# Second-order trace-correcting purification: gap amplification and parameter-free stopping

## Premises and definitions

**Hamiltonian.** $H$ is a real symmetric $M\times M$ matrix in an orthonormal basis, with eigenvalues $\varepsilon_1\le\dots\le\varepsilon_M$. The lowest $N$ orbitals are occupied, with $1\le N<M$, and spin is not counted. The gap $\Delta=\varepsilon_{N+1}-\varepsilon_N$ is positive. The zero-temperature density matrix $P$ is the projector on the occupied eigenvectors, so that $\operatorname{tr}P=N$. Two strict spectral bounds $\varepsilon_-<\varepsilon_1$ and $\varepsilon_+>\varepsilon_M$ are known.

**Norm and cost.** $\|A\|$ is the spectral norm $\|A\|_2$, which for a symmetric matrix is the largest modulus of an eigenvalue. $I$ is the unit matrix. Cost is counted in matrix products.

**Iteration.** Define the defect function $w$ and the two branches $p_\sigma(x)=x+\sigma w(x)$, with $\sigma=\pm1$:

$$w(x)=x-x^2,\qquad p_-(x)=x^2,\qquad p_+(x)=2x-x^2 .$$

The iteration starts from

$$X_0=\frac{\varepsilon_+I-H}{\varepsilon_+-\varepsilon_-}$$

and proceeds by

$$X_i=p_{\sigma_i}(X_{i-1}),\qquad \sigma_i=\begin{cases}-1,&\operatorname{tr}X_{i-1}>N,\\ +1,&\operatorname{tr}X_{i-1}\le N.\end{cases}\tag{1}$$

Step $i$ is called a *branch change* if $\sigma_i\ne\sigma_{i-1}$. The *idempotency defect* is $e_i=\|w(X_i)\|=\|X_i-X_i^2\|$.

**Edge errors and gap measures.** Let $x_k^{(i)}$ be the eigenvalue of $X_i$ that belongs to the eigenvector of $H$ with energy $\varepsilon_k$. The errors of the highest occupied and the lowest empty level are

$$h_i=1-x_N^{(i)},\qquad l_i=x_{N+1}^{(i)} .$$

The separation of these two levels is measured by the gap $\xi_i$ and by the odds ratio $R_i$:

$$\xi_i=1-h_i-l_i,\qquad R_i=\frac{(1-h_i)(1-l_i)}{h_il_i}=1+\frac{\xi_i}{h_il_i}.\tag{2}$$

**Arithmetic errors.** Statements 1 to 3 concern error-free arithmetic. In Statement 4 the stored matrices start from $\tilde X_0=X_0$ and obey

$$\tilde X_i=p_{\sigma_i}(\tilde X_{i-1})+E_i,\qquad E_i=E_i^{\mathsf T},\qquad \|E_i\|\le\eta\le\tfrac1{20}.\tag{3}$$

The matrix $E_i$ collects the rounding and the dropping of small entries in step $i$, and it need not commute with the iterates. The branch is chosen from the trace of $\tilde X_{i-1}$. The defect $\tilde e_i=\|w(\tilde X_i)\|$ of the stored matrix is taken to be evaluated without further error.

## Statements

**Statement 1 (cost and convergence).** Each step of (1) needs one matrix product. The odds ratio $R_i$ increases strictly in every step, $X_i$ converges to $P$, and branch changes occur infinitely often.

**Statement 2 (gap amplification).** The alternating pair

$$g(x)=p_+(p_-(x))=2x^2-x^4$$

has the attracting fixed points $0$ and $1$ and, between them, one unstable fixed point $\gamma$, with

$$\gamma=\frac{\sqrt5-1}{2},\qquad g'(\gamma)=6-2\sqrt5=(\sqrt5-1)^2 .\tag{4}$$

Numerically, $\gamma$ is 0.6180 and the slope is 1.528. In the limit of a narrow gap at $\gamma$, alternating steps widen the gap by the factor $\sqrt5-1$, or 1.236, per product. The corresponding factor of the McWeeny polynomial $3x^2-2x^3$ is $\sqrt{3/2}$, or 1.225.

**Statement 3 (quadratic bound).** At every branch change,

$$e_i\le C\,e_{i-2}^2,\qquad C=\frac{71+17\sqrt{17}}{32}.\tag{5}$$

The constant equals 4.409 and cannot be replaced by a smaller one.

**Statement 4 (stopping rule).** Let the perturbed iteration (3) stop at the first step $i$ for which

$$\sigma_i\ne\sigma_{i-1},\qquad \tilde e_{i-2}\le\tfrac1{40},\qquad \tilde e_i>C\,\tilde e_{i-2}^2 .\tag{6}$$

The constants of this rule do not depend on $H$ or $\eta$. By its middle condition, it can be met only if the errors let the defect fall to $1/40$. The rule has three properties.

- (a) For $\eta=0$ it is never met.
- (b) When it is met, $\tilde e_i<K\eta$ with $K=4C/(C-21/5)$, which equals 84.3. The matrix $\tilde X_i$ then lies within $2\eta K$ of a projector.
- (c) If the errors keep the defect at or above a floor $e_{\mathrm f}>0$, the rule is met at the latest at the first branch change with $\tilde e_{i-2}\le1/40$ and $\tilde e_{i-2}<\sqrt{e_{\mathrm f}/C}$.

## Proof of Statement 1

### Cost of a step

Once $X_{i-1}^2$ has been formed, both branches and the matrix $w(X_{i-1})$ follow by additions, and the choice of branch needs a sum of diagonal entries. A step therefore costs one product. If each row of $X_{i-1}$ has at most $\nu$ nonzero entries, each row of the square is a combination of at most $\nu$ such rows. The product then takes at most $M\nu^2$ scalar multiplications, which is linear in $M$ at fixed $\nu$.

### Reduction to eigenvalues

Every $X_i$ is a polynomial in $H$ and has the eigenvectors of $H$. Its eigenvalues obey

$$x_k^{(0)}=\frac{\varepsilon_+-\varepsilon_k}{\varepsilon_+-\varepsilon_-},\qquad x_k^{(i)}=p_{\sigma_i}\big(x_k^{(i-1)}\big).$$

The strict spectral bounds put all $x_k^{(0)}$ in the open interval $(0,1)$, in descending order of size, with $\xi_0=\Delta/(\varepsilon_+-\varepsilon_-)$. The derivatives $p_-'(x)=2x$ and $p_+'(x)=2(1-x)$ are positive on that interval, and both branches fix $0$ and $1$. Each branch thus maps $(0,1)$ onto itself and preserves order. By induction,

$$1>x_1^{(i)}\ge\dots\ge x_N^{(i)}>x_{N+1}^{(i)}\ge\dots\ge x_M^{(i)}>0 .$$

It follows that $\xi_i>0$ and $R_i>1$. Since $P$ has the eigenvalue $1$ for $k\le N$ and $0$ for $k>N$, the distance from the density matrix is

$$\|X_i-P\|=\max(h_i,l_i)\equiv m_i<1 .$$

The trace changes by $\sigma_i\operatorname{tr}w(X_{i-1})$, and $w$ is positive on $(0,1)$. Rule (1) therefore lowers a trace that exceeds $N$ and raises any other.

The two branches are mirror images of each other:

$$p_+(x)=1-p_-(1-x),\qquad w(1-x)=w(x).\tag{7}$$

A formula for one branch gives the formula for the other when $x$ is replaced by $1-x$, which exchanges $h$ and $l$.

### Growth of the odds ratio

Drop the step index and mark the values after a step by a prime. For $\sigma=-1$ the edge eigenvalues $1-h$ and $l$ are squared, and (7) gives the other case:

$$\begin{aligned}\sigma=-1:&\quad h'=h(2-h),\quad l'=l^2,\\ \sigma=+1:&\quad h'=h^2,\quad l'=l(2-l).\end{aligned}\tag{8}$$

Each step squares one edge error and enlarges the other by a factor below $2$. Call the error that is about to be enlarged $s$, so that $s=h$ for $\sigma=-1$ and $s=l$ for $\sigma=+1$.

For $\sigma=-1$, inserting (8) in (2) gives

$$R'=\frac{(1-h)^2(1-l^2)}{h(2-h)\,l^2}=R\,\frac{(1-h)(1+l)}{l(2-h)} .$$

The numerator of the last fraction exceeds its denominator by $1-h-l=\xi$, and $\xi=(R-1)hl$ by (2). The fraction is therefore $1+(R-1)h/(2-h)$. With the mirror case included,

$$\frac{R'}{R}=1+(R-1)\,\frac{s}{2-s}>1 .\tag{9}$$

The odds ratio thus grows whichever branch is taken.

### The odds ratio is unbounded

Suppose that $R_i\le R_*$ for all $i$. The increasing sequence then converges, and $R_{i+1}/R_i\to1$. Because $R_i-1\ge R_0-1>0$, equation (9) forces $s_i\to0$.

Before a step with $\sigma=+1$, the small quantity $s_i$ is $l_i$ itself. Before a step with $\sigma=-1$ it is $h_i$, and (2) together with $l_i<1-h_i$ gives

$$1-l_i=R_ih_i\,\frac{l_i}{1-h_i}<R_*h_i .$$

Hence, for all sufficiently large $i$, we have $l_i<1/4$ if $\sigma_{i+1}=+1$ and $l_i>3/4$ if $\sigma_{i+1}=-1$.

Squaring a number above $3/4$ leaves it above $9/16$, so a late step with $\sigma=-1$ must be followed by another of the same kind. Repeated squaring sends $l_i$ to $0$, which contradicts $l_i>3/4$. Likewise $p_+$ maps a number below $1/4$ to one below $7/16$, so a late step with $\sigma=+1$ must be followed by another of the same kind. This sends $l_i$ to $1$, which contradicts $l_i<1/4$. The supposition is false, and $R_i\to\infty$.

### The trace rule makes both errors vanish

By (2), $h_il_i<1/R_i$, so the product of the edge errors tends to zero. To control each factor, write

$$\operatorname{tr}X-N=\sum_{k>N}x_k-\sum_{k\le N}(1-x_k).$$

By the ordering of the eigenvalues, the first sum lies between $l$ and $(M-N)l$, and the second lies between $h$ and $Nh$. The branch $\sigma=-1$ is taken when the first sum is the larger, which requires $h<(M-N)l$. The branch $\sigma=+1$ requires $l\le Nh$. In either case the error about to be enlarged satisfies

$$s_i^2<Mh_il_i<M/R_i .$$

By (8) this error is at most doubled, while the other is squared. Therefore

$$m_{i+1}\le\max\Big(m_i^2,\;2\sqrt{M/R_i}\Big).$$

Fix any $\delta$ in $(0,1)$. From some index on, the second entry is below $\delta$. From there, repeated squaring brings $m_i<1$ down to $\delta$ or less in finitely many steps, and the same inequality keeps it there. Thus $m_i\to0$, which means $X_i\to P$.

If the branch were eventually constant, (8) would send either $h_i$ or $l_i$ to $1$. This contradicts $m_i\to0$, so branch changes occur infinitely often. ∎

## Proof of Statement 2

### The gap in a single step

For $\sigma=-1$, equation (8) gives $\xi'=(1-h)^2-l^2=\xi\,(1-h+l)$. With the mirror case included,

$$\xi'=\xi\,[\,1+\sigma(h-l)\,].\tag{10}$$

Unlike $R$, the gap $\xi$ can shrink in a step, and it grows by a factor below $2$. An accuracy $\|X_n-P\|\le\delta<1/2$ requires $\xi_n\ge1-2\delta$. Any sequence of branches therefore needs at least $\log_2[(1-2\delta)/\xi_0]$ products to reach it.

### Fixed points of the pair

Applying $p_-$ and then $p_+$ gives $g(x)=2x^2-x^4=1-(1-x^2)^2$. By (7), the opposite order gives

$$\bar g(x)=(2x-x^2)^2=1-g(1-x),$$

which has the same slopes at the mirrored points. The fixed points of $g$ follow from the factorisation

$$g(x)-x=x(1-x)(x^2+x-1).$$

In $[0,1]$ they are $0$, $1$ and the positive root $\gamma=(\sqrt5-1)/2$ of $x^2+x-1$. The right side is negative on $(0,\gamma)$ and positive on $(\gamma,1)$. Repeated application of $g$ thus carries points below $\gamma$ monotonically to $0$ and points above $\gamma$ monotonically to $1$.

The derivative $g'(x)=4x(1-x^2)$ vanishes at $0$ and at $1$. At the interior point, $1-\gamma^2=\gamma$ gives

$$g'(\gamma)=4\gamma^2=(\sqrt5-1)^2=6-2\sqrt5>1 ,$$

which is (4). The two products contribute equally to this slope. The first maps $\gamma$ to $\gamma^2=1-\gamma$ with slope $2\gamma$, and the second maps $1-\gamma$ back to $\gamma$ with slope $2[1-(1-\gamma)]=2\gamma$.

After $n$ pairs, the ratio $\xi_{2n}/\xi_0$ is the difference quotient of the $n$-fold iterate of $g$ between the two edge eigenvalues. Let both approach $\gamma$ at fixed $n$. By the chain rule the quotient tends to $g'(\gamma)^n=(\sqrt5-1)^{2n}$, which is a factor $\sqrt5-1$ per product. This factor rests on strict alternation and on a narrow gap at $\gamma$. For any other sequence selected by (1), the factors are those of (10).

### Comparison with the McWeeny polynomial

For $\mu(x)=3x^2-2x^3$ we have $\mu(x)-x=x(1-x)(2x-1)$, so the interior fixed point is $1/2$. The slope there is $\mu'(1/2)=3/2$. One product gives a polynomial of degree at most two, so $\mu(X)$ takes two products, $X^2$ and $X^2X$. Its factor per product is $\sqrt{3/2}$.

The inequality $6-2\sqrt5>3/2$ is equivalent to $9/2>2\sqrt5$, and so to $81/4>20$, which is true. The alternating pair therefore has the larger factor. In the narrow-gap limit, widening the gap by a factor $\Lambda$ takes 4.72 $\ln\Lambda$ products with the pair and 4.93 $\ln\Lambda$ products with $\mu$. ∎

## Proof of Statement 3

### A scalar identity

Since $g=x^2(2-x^2)$ and $1-g=(1-x)^2(1+x)^2$, the defect after the pair is

$$w(g(x))=Q(x)\,w(x)^2,\qquad Q(x)=(2-x^2)(1+x)^2 .\tag{11}$$

For the opposite order, (7) gives $w(\bar g(x))=Q(1-x)\,w(x)^2$. Both orders are thus governed by the maximum of $Q$ on $[0,1]$.

The derivative is

$$Q'(x)=2(1+x)(2-x-2x^2).$$

On $[0,1]$ it changes sign once, from positive to negative, at

$$x_*=\frac{\sqrt{17}-1}{4}.$$

Using $x_*^2=1-x_*/2$, the two factors of $Q$ at this point are

$$2-x_*^2=\frac{7+\sqrt{17}}{8},\qquad (1+x_*)^2=\frac{13+3\sqrt{17}}{8}.$$

Their product is

$$Q(x_*)=\frac{142+34\sqrt{17}}{64}=\frac{71+17\sqrt{17}}{32}=C .$$

### From eigenvalues to norms

At a branch change, $X_i$ equals $g(X_{i-2})$ or $\bar g(X_{i-2})$. For every $k$, equation (11) then gives

$$w\big(x_k^{(i)}\big)\le C\,w\big(x_k^{(i-2)}\big)^2\le C\,e_{i-2}^2 .$$

The maximum over $k$ is (5).

Multiplying (5) by $C$ gives $Ce_i\le(Ce_{i-2})^2$. Along $n$ successive alternating pairs, therefore,

$$Ce_{i+2n}\le(Ce_i)^{2^n},$$

and the defect falls quadratically from pair to pair once $e_i<1/C$.

### Sharpness and the need for a branch change

Take $M=3$, $N=1$ and an iterate $X_{i-2}$ with the eigenvalues $x_*$, $1/5$ and $1/5$. Its trace exceeds $1$ and the trace of its square is below $1$, so rule (1) applies $p_-$ and then $p_+$. Because $w(x_*)>w(1/5)$, we have $e_{i-2}=w(x_*)$. By (11), the eigenvalue $g(x_*)$ of $X_i$ has the defect $Ce_{i-2}^2$. Equality holds in (5), and no smaller constant is valid.

Two equal steps with $\sigma=-1$ give $x^4$ instead, and

$$\frac{w(x^4)}{w(x)}=x^3(1+x+x^2+x^3)\to4\qquad(x\to1).$$

The ratio $w(x^4)/w(x)^2$ is then unbounded, and by (7) the same holds for two steps with $\sigma=+1$. This is why (5) is stated for branch changes. ∎

## Proof of Statement 4

### A small defect places the spectrum

For real $x$, let $d$ be the distance to the nearer of $0$ and $1$. The modulus $|w(x)|=|x|\,|1-x|$ is $d$ times the distance to the farther point, which is at least $1/2$. Hence

$$d\le2\,|w(x)| .\tag{12}$$

Put $A=\tilde X_{i-2}$. The condition $\tilde e_{i-2}\le1/40$ places each eigenvalue of $A$ within $1/20$ of $0$ or of $1$, on either side.

On these two intervals $Q$ stays below $C$. For $|x|\le1/20$ we have $0<Q(x)\le2(21/20)^2<21/5$. For $x=1-t$ with $|t|\le1/20$, expansion gives

$$0<Q(1-t)=4+4t-t^2\big[(3-t)^2+2\big]\le4+4t\le\tfrac{21}{5}.$$

The identity (11) holds for all real $x$. The error-free image $Z=g(A)$ therefore satisfies

$$\|w(Z)\|\le\tfrac{21}{5}\,\tilde e_{i-2}^2 ,\qquad \tfrac{21}{5}<C.\tag{13}$$

### Propagation of the errors through a pair

It suffices to treat the order $p_-$, then $p_+$. The other order follows on replacing each matrix $\tilde X$ by $I-\tilde X$ and each $E$ by $-E$, which changes no defect and no error norm.

Put $B=I-A^2$. The spectrum of $A^2$ lies in $[0,2]$, so $\|B\|\le1$, and $Z=I-B^2$ has its spectrum in $[0,1]$. Two steps of (3) give

$$\tilde X_i=I-(B-E_{i-1})^2+E_i=Z+D,$$

$$D=BE_{i-1}+E_{i-1}B-E_{i-1}^2+E_i .$$

The triangle inequality and the submultiplicativity of the norm yield $\|D\|\le3\eta+\eta^2$.

Next put $S=Z-I/2$, so that $\|S\|\le1/2$. From $w(x)=1/4-(x-1/2)^2$ it follows that

$$w(Z+D)-w(Z)=-SD-DS-D^2 .$$

The norm of this difference is at most

$$\|D\|+\|D\|^2\le\eta\,(3+\eta)(1+3\eta+\eta^2)\le4\eta .$$

The last inequality holds because the factor multiplying $\eta$ increases with $\eta$ and equals 3.52 at $\eta=1/20$. Together with (13), this gives

$$\tilde e_i\le\tfrac{21}{5}\,\tilde e_{i-2}^2+4\eta\tag{14}$$

at every branch change with $\tilde e_{i-2}\le1/40$.

### The three properties

For $\eta=0$, inequality (14) gives $\tilde e_i\le C\tilde e_{i-2}^2$, so (6) cannot be met. This is (a).

If (6) is met, combining its last condition with (14) gives

$$\big(C-\tfrac{21}{5}\big)\,\tilde e_{i-2}^2<4\eta .$$

Inserting this back in (14) yields

$$\tilde e_i<\frac{21}{5}\,\frac{4\eta}{C-21/5}+4\eta=\frac{4C}{C-21/5}\,\eta=K\eta .$$

Replacing each eigenvalue of $\tilde X_i$ by the nearer of $0$ and $1$ produces a projector. By (12), it differs from $\tilde X_i$ by at most $2\tilde e_i<2\eta K$ in norm. This is (b).

At a branch change with $\tilde e_{i-2}\le1/40$ and $\tilde e_{i-2}<\sqrt{e_{\mathrm f}/C}$, we have $C\tilde e_{i-2}^2<e_{\mathrm f}\le\tilde e_i$. All three conditions of (6) hold, which is (c). ∎

### Two consequences

The middle condition of (6) is what ties a violation to the noise floor. In the three-level example above, (5) is an equality at $e_{i-2}=w(x_*)$, which is 0.171. An arbitrarily small error that raises the defect would violate the bound there, far from convergence. The fixed threshold $1/40$ excludes this case through the margin in (13).

Property (b) bounds the distance to some projector, which need not be $P$. The defect is unchanged when $\tilde X_i$ is replaced by $U\tilde X_iU^{\mathsf T}$ with $U$ orthogonal, so it does not measure a rotation of the occupied subspace caused by the $E_i$.

## Numerical illustration: a model MgO cluster in single precision

**Spectrum.** The model cluster has an assumed size of 32 formula units, each with four occupied and four empty orbitals, so that $M$ is 256 and $N$ is 128. Its spectrum is assumed to consist of four degenerate levels, with the highest occupied one as the zero of energy:

- 32 occupied orbitals at an assumed energy of −18 eV;
- 96 occupied orbitals at zero;
- 32 empty orbitals at the energy $\Delta$;
- 96 empty orbitals at an assumed energy of 30 eV.

For $\Delta$ the model adopts the compiled band gap of bulk MgO, 7.83 eV (listed by Miglio, 2020). The assumed spectral bounds are −20 eV and 40 eV, which gives an initial gap $\xi_0$ of 0.1305. The results below are those of this model.

**Errors.** Single precision is specified by a significand of $b$ bits, with $b$ equal to 24. The error per step is assumed to have the size of the unit roundoff, $\eta=2^{-b}$, which is 5.96 × 10⁻⁸, and to have the form

$$E_i=\eta\,\big[I-2p_{\sigma_i}(\tilde X_{i-1})\big].$$

This error maps each eigenvalue $p$ of the error-free step to $(1-2\eta)p+\eta$. It preserves the eigenvectors and the order of the eigenvalues, satisfies $\|E_i\|\le\eta$, and confines the spectrum to $[\eta,1-\eta]$. The defect therefore has the floor $e_{\mathrm f}=\eta(1-\eta)$. By property (c), a branch change stops the iteration once $\tilde e_{i-2}$ is below 1.16 × 10⁻⁴.

**Run.** The table follows (3), with the branch chosen by the trace. The edge errors are those of the stored matrices, and the last column is filled at branch changes.

| $i$ | $\sigma_i$ | $h_i$ | $l_i$ | $\tilde e_i$ | $C\tilde e_{i-2}^2$ |
|---|---|---|---|---|---|
| 0 | | 0.333 | 0.536 | 0.249 | |
| 1 | $-$ | 0.556 | 0.287 | 0.247 | |
| 2 | $+$ | 0.309 | 0.492 | 0.250 | 0.273 |
| 3 | $+$ | 0.0953 | 0.742 | 0.191 | |
| 4 | $-$ | 0.181 | 0.551 | 0.247 | 0.275 |
| 5 | $-$ | 0.330 | 0.304 | 0.221 | |
| 6 | $+$ | 0.109 | 0.515 | 0.250 | 0.270 |
| 7 | $-$ | 0.206 | 0.265 | 0.195 | 0.216 |
| 8 | $+$ | 0.0424 | 0.460 | 0.248 | 0.275 |
| 9 | $-$ | 0.0830 | 0.212 | 0.167 | 0.167 |
| 10 | $+$ | 0.00689 | 0.378 | 0.235 | 0.272 |
| 11 | $-$ | 0.0137 | 0.143 | 0.123 | 0.123 |
| 12 | $-$ | 0.0273 | 0.0205 | 0.0265 | |
| 13 | $+$ | 7.44 × 10⁻⁴ | 0.0406 | 0.0389 | 0.0664 |
| 14 | $-$ | 0.00149 | 0.00165 | 0.00164 | 0.00310 |
| 15 | $+$ | 2.27 × 10⁻⁶ | 0.00329 | 0.00328 | 0.00669 |
| 16 | $-$ | 4.60 × 10⁻⁶ | 1.09 × 10⁻⁵ | 1.09 × 10⁻⁵ | 1.19 × 10⁻⁵ |
| 17 | $+$ | 5.96 × 10⁻⁸ | 2.19 × 10⁻⁵ | 2.19 × 10⁻⁵ | 4.75 × 10⁻⁵ |
| 18 | $-$ | 1.79 × 10⁻⁷ | 6.01 × 10⁻⁸ | 1.79 × 10⁻⁷ | 5.24 × 10⁻¹⁰ |

**Amplification.** The gap first exceeds $1/2$ at step 7, where it is 0.529. The mean factor per product up to that step is 1.22, compared with 1.24 for strict alternation at $\gamma$. In step 3 the gap shrinks from 0.199 to 0.162, as (10) allows, while the odds ratio rises from 2.31 to 3.30, in accordance with (9).

**Approach to the bound.** At step 11 the ratio $\tilde e_{11}/(C\tilde e_9^2)$ is 0.99990. The bound is almost attained because the pair is $\bar g$ and $1-l_9$, which is 0.788, lies close to $x_*$, which is 0.781. The condition $\tilde e_{i-2}\le1/40$ first holds at step 16, and the quadratic bound is still obeyed at steps 16 and 17.

**Stop.** At step 18 the defect exceeds $C\tilde e_{16}^2$ by a factor of 341, and rule (6) ends the iteration. An error-free pair applied to $\tilde X_{16}$ would give a defect of 4.75 × 10⁻¹⁰, within the bound, so the violation is due to the errors $E_{17}$ and $E_{18}$. The run takes 19 products, the last of which supplies $\tilde e_{18}$.

Rule (6) compares $\tilde e_i$ with $\tilde e_{i-2}$, and the figure plots one against the other at every branch change of this run, together with the bounds (5) and (14) for $\eta$ equal to 5.96 × 10⁻⁸. Left of the threshold $1/40$, a stop must lie above the quadratic bound and cannot lie above (14), which is possible only below their crossing at the height $K\eta$, or 5.03 × 10⁻⁶. The points up to step 17 lie on or below the quadratic bound, and step 18 is the first to fall between the two curves.

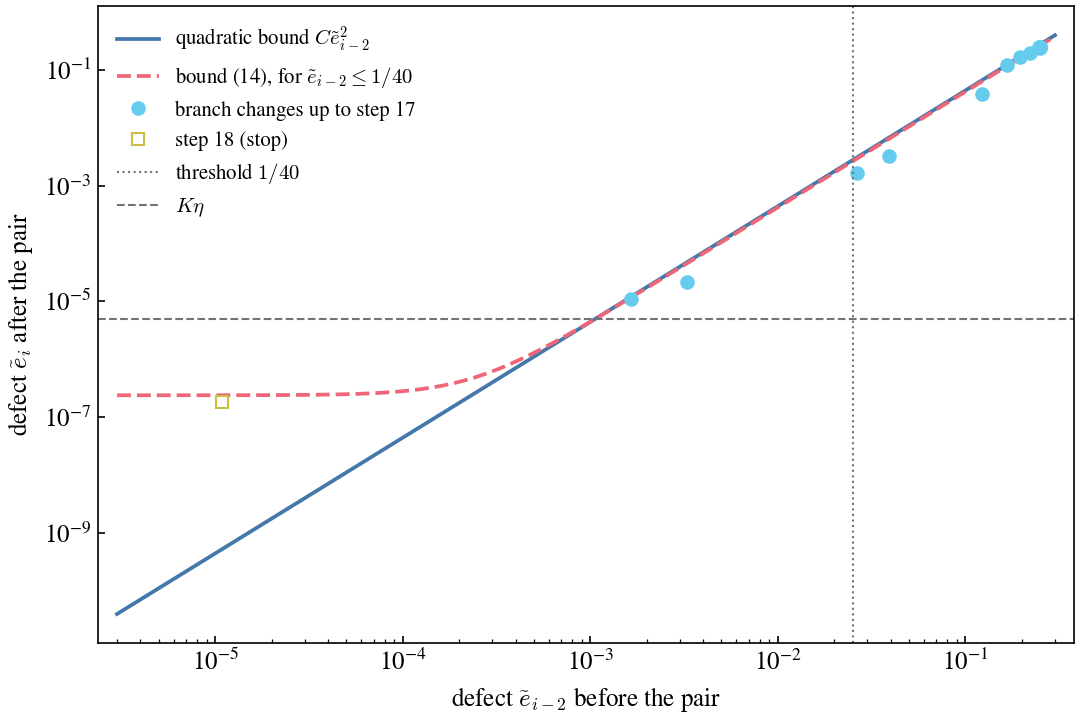

The final defect is 3.00 $\eta$, below the bound $K\eta$ of property (b). Because of the floor $e_{\mathrm f}$, further steps could lower it by no more than a factor of 3.00. The model errors leave the eigenvectors unchanged, so the nearest projector is $P$ itself, and the error of the density matrix is $\|\tilde X_{18}-P\|$ = 1.79 × 10⁻⁷.